# Chirality operator and divergence of the axial current

## 1. Premises and conventions

- Metric $(+,-,-,-)$, $x^0=ct$, $\partial_\mu=(\partial_0,\nabla)$ with $\partial_0=c^{-1}\partial_t$. Repeated indices are summed. SI units.
- $\{\gamma^\mu,\gamma^\nu\}=2g^{\mu\nu}$, with $\gamma^0$ Hermitian and $\gamma^i$ anti-Hermitian. Hence $(\gamma^0)^2=1$, $(\gamma^i)^2=-1$ and $\gamma^{\mu\dagger}\gamma^0=\gamma^0\gamma^\mu$.
- $\beta=\gamma^0$, $\alpha^i=\gamma^0\gamma^i$, $\bar\psi=\psi^\dagger\gamma^0$.
- Spin matrices: $\Sigma^1=i\gamma^2\gamma^3$, $\Sigma^2=i\gamma^3\gamma^1$, $\Sigma^3=i\gamma^1\gamma^2$.
- One particle of mass $m$ and charge $q$ (electron: $q=-e$), minimally coupled to real potentials $A^\mu=(\Phi/c,\mathbf A)$:

$$i\gamma^\mu D_\mu\psi=\kappa\psi,\qquad D_\mu=\partial_\mu+\frac{iq}{\hbar}A_\mu,\qquad \kappa=\frac{mc}{\hbar}. \tag{1}$$

$\psi$ is a differentiable c-number spinor. The potentials may depend on space and time.

Definition of the chirality operator:

$$\gamma^5=i\gamma^0\gamma^1\gamma^2\gamma^3. \tag{2}$$

## 2. Algebra of $\gamma^5$

**Anticommutation.** Move $\gamma^\mu$ through the product in (2). It commutes with the factor equal to itself and anticommutes with the other three. The total sign is $(-1)^3$, so

$$\gamma^5\gamma^\mu=-\gamma^\mu\gamma^5. \tag{3}$$

**Hermiticity.** Conjugation reverses the order, and the three spatial matrices give $(-1)^3$:

$$\gamma^{5\dagger}=-i(-1)^3\gamma^3\gamma^2\gamma^1\gamma^0=i\gamma^3\gamma^2\gamma^1\gamma^0.$$

Restoring the order takes six exchanges, an even number. Hence $\gamma^{5\dagger}=\gamma^5$.

**Square.** In $\gamma^0\gamma^1\gamma^2\gamma^3\,\gamma^0\gamma^1\gamma^2\gamma^3$, bring equal factors together. The second $\gamma^0$ passes three matrices, the second $\gamma^1$ two, the second $\gamma^2$ one: six exchanges, sign $+$. The product is $(\gamma^0)^2(\gamma^1)^2(\gamma^2)^2(\gamma^3)^2=-1$. With the prefactor $i^2$,

$$(\gamma^5)^2=1. \tag{4}$$

**Relation to spin.** For the third component,

$$\gamma^5\Sigma^3=-\gamma^0\gamma^1\gamma^2\gamma^3\gamma^1\gamma^2=-\gamma^0(\gamma^1\gamma^2\gamma^1\gamma^2)\gamma^3=\gamma^0\gamma^3=\alpha^3,$$

because $\gamma^3$ passes two matrices and $\gamma^1\gamma^2\gamma^1\gamma^2=-(\gamma^1)^2(\gamma^2)^2=-1$. A cyclic permutation of $\gamma^1\gamma^2\gamma^3$ moves one matrix past two and leaves the product unchanged, so the other components follow by relabelling:

$$\boldsymbol\alpha=\gamma^5\boldsymbol\Sigma. \tag{5}$$

Each $\Sigma^i$ contains two gamma matrices and commutes with $\gamma^5$ by (3). Multiplying (5) by $\gamma^5$ gives $\boldsymbol\Sigma=\gamma^5\boldsymbol\alpha=\boldsymbol\alpha\gamma^5$.

## 3. Chiral parts and the mass

By (4) the eigenvalues of $\gamma^5$ are $\pm1$. Define

$$P_{R,L}=\tfrac12(1\pm\gamma^5),\qquad \psi_{R,L}=P_{R,L}\psi .$$

These are Hermitian projectors with $P_R+P_L=1$ and $P_RP_L=0$. Equation (3) gives $P_R\gamma^\mu=\gamma^\mu P_L$ and $P_L\gamma^\mu=\gamma^\mu P_R$. Apply $P_R$ and $P_L$ to (1):

$$i\gamma^\mu D_\mu\psi_L=\kappa\psi_R,\qquad i\gamma^\mu D_\mu\psi_R=\kappa\psi_L. \tag{6}$$

For $m=0$ the two equations separate, with the potentials still present. Under the premise of minimal coupling, the mass term alone couples $\psi_R$ and $\psi_L$.

## 4. Components of the axial current

Define $j_5^\mu=\bar\psi\gamma^\mu\gamma^5\psi$. With $(\gamma^0)^2=1$ and $\alpha^i\gamma^5=\Sigma^i$,

$$j_5^0=\psi^\dagger\gamma^5\psi=\psi_R^\dagger\psi_R-\psi_L^\dagger\psi_L,\qquad \mathbf j_5=\psi^\dagger\boldsymbol\Sigma\psi. \tag{7}$$

The time component is the chirality density. The space part is the spin density in units of $\hbar/2$.

## 5. Divergence

Write (1) as

$$\gamma^\mu\partial_\mu\psi=-i\kappa\psi-\frac{iq}{\hbar}A_\mu\gamma^\mu\psi. \tag{8}$$

Take the Hermitian conjugate, multiply by $\gamma^0$ from the right and use $\gamma^{\mu\dagger}\gamma^0=\gamma^0\gamma^\mu$. Since $A_\mu$ is real,

$$(\partial_\mu\bar\psi)\gamma^\mu=i\kappa\bar\psi+\frac{iq}{\hbar}A_\mu\bar\psi\gamma^\mu. \tag{9}$$

The product rule and (3) give

$$\partial_\mu j_5^\mu=(\partial_\mu\bar\psi)\gamma^\mu\gamma^5\psi-\bar\psi\gamma^5\gamma^\mu\partial_\mu\psi.$$

Insert (9) and (8):

$$\partial_\mu j_5^\mu=i\kappa\bar\psi\gamma^5\psi+i\kappa\bar\psi\gamma^5\psi+\frac{iq}{\hbar}A_\mu\bar\psi\left(\gamma^\mu\gamma^5+\gamma^5\gamma^\mu\right)\psi.$$

The bracket vanishes by (3). Therefore

$$\boxed{\;\partial_\mu\left(\bar\psi\gamma^\mu\gamma^5\psi\right)=2i\,\frac{mc}{\hbar}\,\bar\psi\gamma^5\psi\;} \tag{10}$$

**Reality.** $(\gamma^0\gamma^5)^\dagger=\gamma^5\gamma^0=-\gamma^0\gamma^5$, so $\bar\psi\gamma^5\psi$ is imaginary and the right side of (10) is real.

**Balance form.** By (7),

$$\frac1c\,\partial_t(\psi^\dagger\gamma^5\psi)+\nabla\cdot(\psi^\dagger\boldsymbol\Sigma\psi)=2i\kappa\,\bar\psi\gamma^5\psi. \tag{11}$$

In a stationary state the first term is zero, and the divergence of the spin density equals the mass term.

**Check with the Hamiltonian.** Multiplying (1) by $\hbar c\gamma^0$ gives $i\hbar\partial_t\psi=H\psi$ with

$$H=c\boldsymbol\alpha\cdot(\mathbf p-q\mathbf A)+\beta mc^2+q\Phi.$$

$\gamma^5$ commutes with $\boldsymbol\alpha$, so $[H,\gamma^5]=2mc^2\beta\gamma^5$. Hence

$$\frac{d}{dt}\langle\gamma^5\rangle=\frac{i}{\hbar}\langle[H,\gamma^5]\rangle=2i\kappa c\,\langle\beta\gamma^5\rangle.$$

This is $c$ times the volume integral of (11) when the surface term vanishes, as it does in a periodic box.

## 6. Symmetry of the chirality density

Use the Dirac representation: $\beta=\mathrm{diag}(1,1,-1,-1)$, $\boldsymbol\Sigma=\mathrm{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$, and $\gamma^5$ exchanges the upper and lower pairs of components.

- **Inversion**, $\psi'(\mathbf r)=\beta\psi(-\mathbf r)$. Since $\beta\gamma^5\beta=-\gamma^5$, the chirality density changes sign. A mirror is inversion times a rotation, and $\gamma^5$ commutes with the rotation generators $\Sigma^i/2$. A mirror therefore also reverses the sign.
- **Time reversal**, $\psi'=\Sigma^2\psi^*$. $\gamma^5$ is real and commutes with $\Sigma^2$, so the chirality density is unchanged. From $\sigma_2\sigma_i\sigma_2=-\sigma_i^*$, the spin density changes sign.

A Kramers pair thus has twice the chirality density of one member and zero spin density. If the occupied states of a crystal map onto themselves under an inversion or mirror, their integrated chirality is zero. A chiral crystal has no such operation, and this condition is absent.

## 7. Illustration: a model chiral trigonal crystal

The setting is electron chirality in chiral trigonal tellurium. The calculation treats a model crystal with a threefold screw axis along $z$; its numbers belong to the model, not to tellurium.

**Wave number.** Let the axial period be $d$. The screw rotates by $2\pi/3$ and shifts by $d/3$. Averaging the potential over the plane normal to $z$ removes the effect of the rotation, so the average has period $d/3$. Its lowest nonzero Fourier wave number is $6\pi/d$, which connects the axial waves $k$ and $-k$ for

$$k=\frac{3\pi}{d}.$$

Now set the potential to zero (empty lattice). The two waves have equal energy $E=\sqrt{(c\hbar k)^2+(mc^2)^2}$, and each superposition of them is stationary.

**Kramers pair.** Let $\sigma_3\chi_s=s\chi_s$ with $s=\pm1$, $\eta=c\hbar k/(E+mc^2)$, and $a,b>0$ with $a^2+b^2=1$. In a periodic box of volume $\Omega$,

$$\psi_s=\frac{e^{-iEt/\hbar}}{\sqrt{\Omega(1+\eta^2)}}\left[a\begin{pmatrix}\chi_s\\ \eta\chi_s\end{pmatrix}e^{iskz}+b\begin{pmatrix}\chi_s\\ -\eta\chi_s\end{pmatrix}e^{-iskz}\right]. \tag{12}$$

In the first wave $\sigma_3p_z$ acts as $s\cdot s\hbar k=\hbar k$, in the second as $-\hbar k$. Both rows of the free Dirac equation then reduce to $c\hbar k\,\eta+mc^2=E$ and $c\hbar k-mc^2\eta=E\eta$, which the definition of $\eta$ satisfies. Time reversal maps $\psi_+$ to $\psi_-$ up to a phase.

**Densities.** Use $2\eta/(1+\eta^2)=c\hbar k/E$ and $(1-\eta^2)/(1+\eta^2)=mc^2/E$. The cross terms in $\psi_s^\dagger\gamma^5\psi_s$ cancel:

$$\psi_s^\dagger\gamma^5\psi_s=\frac{a^2-b^2}{\Omega}\,\frac{c\hbar k}{E}, \tag{13}$$

$$\psi_s^\dagger\Sigma^3\psi_s=\frac{s}{\Omega}\left[1+2ab\,\frac{mc^2}{E}\cos 2kz\right],\qquad \bar\psi_s\gamma^5\psi_s=\frac{is}{\Omega}\,2ab\,\frac{c\hbar k}{E}\sin2kz. \tag{14}$$

Differentiating the spin density and using $\kappa c\hbar k=kmc^2$,

$$\partial_z(\psi_s^\dagger\Sigma^3\psi_s)=-\frac{4sk\,ab}{\Omega}\,\frac{mc^2}{E}\sin2kz=2i\kappa\,\bar\psi_s\gamma^5\psi_s,$$

as (11) requires for a stationary state.

The chirality factor $c\hbar k/E$ grows in proportion to $k$ far below $\kappa$ and approaches 1 far above it, while the factor $mc^2/E$ of the spin-density modulation stays near 1 and then falls. The two are equal at $k=\kappa=$ 2590 nm⁻¹. Both factors, from (13) and (14), are plotted against the wave number with the mass fixed at the free-electron mass.

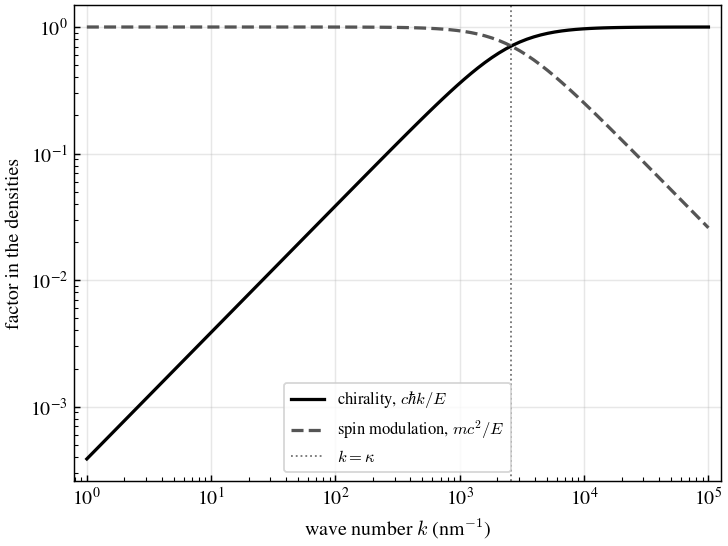

**Numbers.** Assumed model parameters: period $d=$ 0.6 nm, box length of 10 periods, box cross-section 20 nm², forward weight $a^2=$ 0.8, and one electron in each member of the pair. The mass is the free-electron mass. An even number of periods makes both waves periodic in the box.

- Wave number: $k=$ 15.7 nm⁻¹.
- Ratio: $c\hbar k/E=$ 0.00607.
- Box volume: $\Omega=$ 120 nm³.
- Chirality density of the pair, twice (13): 6.07 × 10⁻⁵ nm⁻³.
- Integrated chirality of the pair: 0.00728.
- The mass term of one member, equal to its spin-density divergence, has amplitude 0.209 nm⁻⁴.

The mass terms of the two members have opposite signs and add to zero. Their chirality densities add. The mirror-image model, with mirrored occupied states, has chirality density −6.07 × 10⁻⁵ nm⁻³.